# Centre and edge depletion above an isolated reactive window

**Premises.** A flat disc of radius $a$ consumes radicals. It lies flush in an inert plane $z=0$, and gas fills $z>0$. The radical density $n$ is steady, with a constant diffusion coefficient $D$, no drift and no loss in the gas. Far away $n\to n_0$.

**Conventions.** The flux into the surface is $J=D\,\partial n/\partial z$ at $z=0$. On the disc $J=kn$, where $k$ is a constant loss velocity; on the mask $J=0$. The fractional depletion is $\delta=1-n/n_0$, and

$$\varepsilon=\frac{ka}{D}.$$

**Target.** To first order in $\varepsilon$, $\delta=\varepsilon$ at the centre and $\delta=2\varepsilon/\pi$ at the rim.

## Problem 1: One point sink

A point of the plane removes $q$ radicals per unit time. The rest of the plane is inert. Find the density at distance $R$ from the sink.

**Solution.** Try $n=n_0-C/R$. This satisfies $\nabla^2n=0$ for $R>0$ and tends to $n_0$. Its gradient is radial, so it has no normal component on the plane away from the sink. The flow through a hemisphere towards the sink is

$$2\pi R^2\,D\,\frac{\partial n}{\partial R}=2\pi DC .$$

Setting this equal to $q$ gives $C=q/(2\pi D)$, hence

$$n_0-n=\frac{q}{2\pi DR}.$$

## Problem 2: From one sink to the reactive disc

Write the density on the disc as an integral equation with $\varepsilon$ as its one parameter.

**Solution.** The diffusion equation is linear, so sinks of strength $J\,dA'$ superpose:

$$n_0-n(\mathbf r)=\frac{1}{2\pi D}\int_{\rm disc}\frac{J(\mathbf r')}{|\mathbf r-\mathbf r'|}\,dA'.$$

Check that this density delivers the flux $J$ to the surface. Around a point of the disc, take a small patch of radius $b$ on which $J$ is practically constant. At height $z$ above the point, the patch contributes

$$\frac{J}{D}\int_0^b\frac{\rho\,d\rho}{\sqrt{\rho^2+z^2}}=\frac{J}{D}\left(\sqrt{b^2+z^2}-z\right)$$

to $n_0-n$. Its part of $D\,\partial n/\partial z$ is $J\,(1-z/\sqrt{b^2+z^2})$, which tends to $J$ as $z\to0$. By Problem 1, sinks outside the patch add no normal gradient in this limit. For continuous $J$, letting $b\to0$ after $z\to0$ makes the statement exact.

Now insert $J=kn$. With $\mathbf x=\mathbf r/a$ and $u=n/n_0$,

$$1-u=\varepsilon\,\mathcal K u,\qquad (\mathcal K f)(\mathbf x)=\frac1{2\pi}\int_{|\mathbf y|<1}\frac{f(\mathbf y)}{|\mathbf x-\mathbf y|}\,d^2y .$$

To lowest order $u=1$ on the right, so

$$\delta=\varepsilon\,\mathcal K1+O(\varepsilon^2).$$

The first-order depletion is that of a uniform sink $kn_0$. What remains is the geometric integral $\mathcal K1$.

## Problem 3: The centre

Evaluate the first-order depletion at the centre.

**Solution.** All points of a ring of radius $\rho$ lie at distance $\rho$ from the centre. The area element $2\pi\rho\,d\rho$ cancels the factor $1/\rho$:

$$\mathcal K1(0)=\frac1{2\pi}\int_0^1\frac{2\pi\rho}{\rho}\,d\rho=1,\qquad \delta(0)=\varepsilon=\frac{ka}{D}.$$

## Problem 4: The rim

Evaluate the first-order depletion at the rim.

**Solution.** Put the origin of polar coordinates $(\rho,\theta)$ at the rim point, with $\theta=0$ towards the centre. The area element $\rho\,d\rho\,d\theta$ again cancels $1/\rho$, so the integral adds up chord lengths. In the unit disc the chord at angle $\theta$ has length $2\cos\theta$:

$$\mathcal K1(1)=\frac1{2\pi}\int_{-\pi/2}^{\pi/2}2\cos\theta\,d\theta=\frac{4}{2\pi}=\frac2\pi .$$

Therefore

$$\delta(a)=\frac{2}{\pi}\,\varepsilon=\frac{2ka}{\pi D}.$$

The rim-to-centre ratio of depletion is $2/\pi=$ 0.637. It contains neither $k$ nor $D$.

## Problem 5: The profile and its mean

Find $\delta$ at radius $r=sa$, $0\le s\le1$, and its average over the disc, both to first order.

**Solution.** From a point at scaled radius $s$, measure $\theta$ from the outward radial direction. The distance to the rim is

$$\ell(\theta)=-s\cos\theta+\sqrt{1-s^2\sin^2\theta}.$$

The cosine integrates to zero over a full turn. With the complete elliptic integral in the parameter convention,

$$E(m)=\int_0^{\pi/2}\sqrt{1-m\sin^2\theta}\;d\theta,$$

the result is

$$\mathcal K1(s)=\frac1{2\pi}\int_0^{2\pi}\ell\,d\theta=\frac2\pi E(s^2),\qquad \delta(r)=\frac{2\varepsilon}{\pi}E\!\left(\frac{r^2}{a^2}\right).$$

Since $E(0)=\pi/2$ and $E(1)=1$, Problems 3 and 4 are recovered. The integrand of $E$ falls with $m$, so the depletion decreases steadily from centre to rim.

For the area mean, set $m=s^2$, so that $2s\,ds=dm$, and integrate over $m$ first:

$$\frac{\langle\delta\rangle}{\varepsilon}=\frac2\pi\int_0^1E(m)\,dm=\frac{4}{3\pi}\int_0^{\pi/2}\frac{1-\cos^3\theta}{\sin^2\theta}\,d\theta .$$

The fraction equals $\cos\theta+1/(1+\cos\theta)$. Its two terms integrate to 1 each, so

$$\langle\delta\rangle=\frac{8\varepsilon}{3\pi}.$$

The total uptake is then $\pi a^2kn_0\,[1-8\varepsilon/(3\pi)]$ to first order.

The plot below shows the first-order depletion, divided by $\varepsilon$, against the scaled radius, with the area mean as a horizontal line. The profile is flat at the centre and falls most steeply at the rim. It crosses the mean at $r/a=$ 0.73.

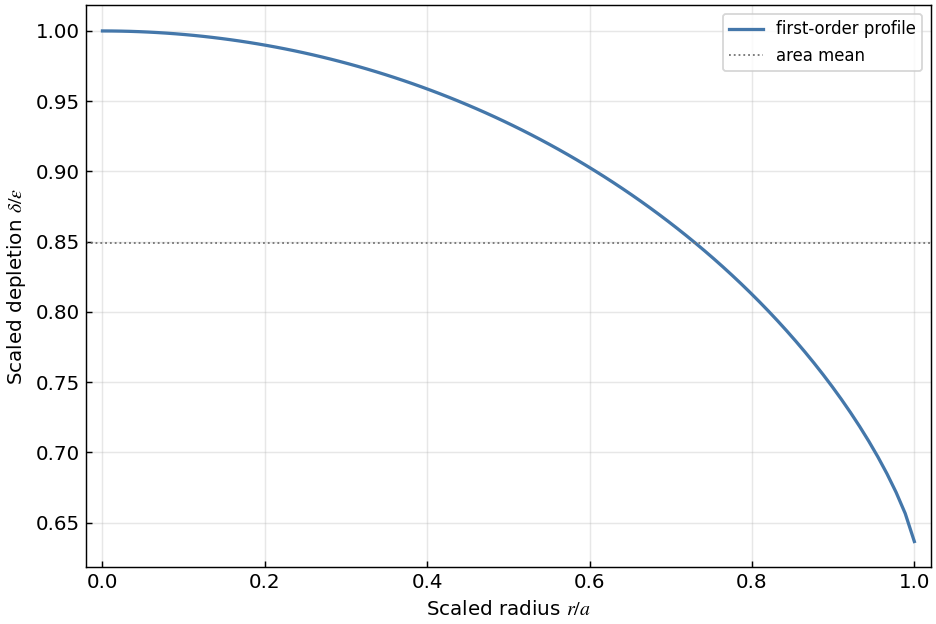

## Problem 6: Bounds on the first-order result

For $\varepsilon<1$, bound the full solution of the integral equation by the first-order one.

**Solution.** The kernel of $\mathcal K$ is positive, and Problem 5 gives $0<\mathcal K1\le1$. Hence $|\mathcal Kf|\le\max|f|$, and for $\varepsilon<1$ the iteration of $u=1-\varepsilon\mathcal Ku$ converges to its one bounded solution:

$$\delta=\varepsilon\mathcal K1-\varepsilon^2\mathcal K^21+\varepsilon^3\mathcal K^31-\dots$$

Applying $\mathcal K$ repeatedly to $\mathcal K1\le1$ gives $\mathcal K^{j+1}1\le\mathcal K^j1$. The series therefore alternates with terms of decreasing size, and its first two partial sums enclose $\delta$. With $\mathcal K^21\le\mathcal K1$,

$$\varepsilon(1-\varepsilon)\,\mathcal K1\;\le\;\delta\;\le\;\varepsilon\,\mathcal K1 .$$

The first-order formula is an upper bound, and it exceeds the full depletion by at most the fraction $\varepsilon$ of its own value.

Let $\Delta=\delta(0)-\delta(a)$. Combining the bounds at the two points,

$$\varepsilon\left(1-\frac2\pi\right)-\varepsilon^2\;\le\;\Delta\;\le\;\varepsilon\left(1-\frac2\pi\right)+\frac{2\varepsilon^2}{\pi}.$$

The lower bound is positive for $0<\varepsilon<1-2/\pi$. In that range the centre is more depleted than the rim to all orders.

## Problem 7: Loss velocity from a reaction probability

Each impact on the disc consumes the radical with probability $\gamma$. Take the impact flux to be that of an isotropic Maxwellian gas at the local density $n$ and temperature $T$. Find $k$ for radicals of mass $M$.

**Solution.** A radical of speed $v$ moving at angle $\theta$ to the surface normal has normal speed $v\cos\theta$. Averaging over all directions, with only those towards the surface contributing, gives the factor

$$\frac{1}{4\pi}\int_0^{\pi/2}\cos\theta\;2\pi\sin\theta\,d\theta=\frac14 .$$

The impact flux is $n\bar v/4$. With $\beta=M/(2k_{\rm B}T)$, the mean speed is

$$\bar v=4\pi\left(\frac\beta\pi\right)^{3/2}\int_0^\infty v^3e^{-\beta v^2}dv=\frac{2}{\sqrt{\pi\beta}}=\sqrt{\frac{8k_{\rm B}T}{\pi M}} .$$

The consumed flux is $\gamma n\bar v/4$, and so

$$k=\frac{\gamma\bar v}{4}.$$

## Problem 8: A germanium window in an oxide mask under Cl atoms

Treat a model germanium window of radius 5 mm, flush with an oxide mask. The gas is at 300 K and the Cl mass is 35.45 amu. Assumed model parameters are the reaction probability $\gamma=$ 0.002 on the window, zero loss on the oxide, and $D=$ 0.015 m²/s for Cl in the process gas. Each removed Ge atom takes up a fixed number of Cl atoms, so the local etch rate is proportional to $kn$.

(a) Find the depletion at centre and rim.
(b) Find the difference in etch rate between them.
(c) Find a radius that keeps this difference within 1% of the undepleted rate.

**Solution.**

**(a)** The mean speed is $\bar v=$ 423 m/s, and the loss velocity is $k=$ 0.212 m/s. Hence

$$\varepsilon=\frac{ka}{D}=0.0705.$$

Define a mean free path by $D=\lambda\bar v/3$. Then $\lambda=$ 0.106 mm, and the window radius exceeds twenty mean free paths. This is the sense in which the model gas is diffusive on the scale of the window.

Problems 3 to 6 give:

| Quantity | First order, % | Lower bound, % |
|---|---:|---:|
| Centre depletion | 7.05 | 6.56 |
| Rim depletion | 4.49 | 4.17 |
| Mean depletion | 5.99 | 5.57 |

The first-order column is also the upper bound. The bounds for the mean follow by averaging the local bounds over the disc.

**(b)** The local etch rate, divided by the undepleted rate, is $1-\delta$. The rim therefore etches faster than the centre by $\Delta$, in units of the undepleted rate. To first order,

$$\Delta=\varepsilon\left(1-\frac2\pi\right),$$

which is 2.56%. The full solution of the model lies between 2.07% and 2.88%.

**(c)** Use the upper bound on $\Delta$, so that the tolerance $\tau$ holds for the full solution. The limiting $\varepsilon_\tau$ obeys

$$\frac2\pi\varepsilon_\tau^2+\left(1-\frac2\pi\right)\varepsilon_\tau-\tau=0 .$$

Its positive root is

$$\varepsilon_\tau=\frac\pi4\left[\sqrt{\left(1-\frac2\pi\right)^2+\frac{8\tau}{\pi}}-\left(1-\frac2\pi\right)\right]=0.0263.$$

The corresponding radius is $a_\tau=\varepsilon_\tau D/k=$ 1.86 mm, which still exceeds ten mean free paths. The upper bound on $\Delta$ grows with $\varepsilon$, and $\varepsilon$ is proportional to $a$. Within the diffusive model, any smaller window with the same $k$ and $D$ also meets the tolerance.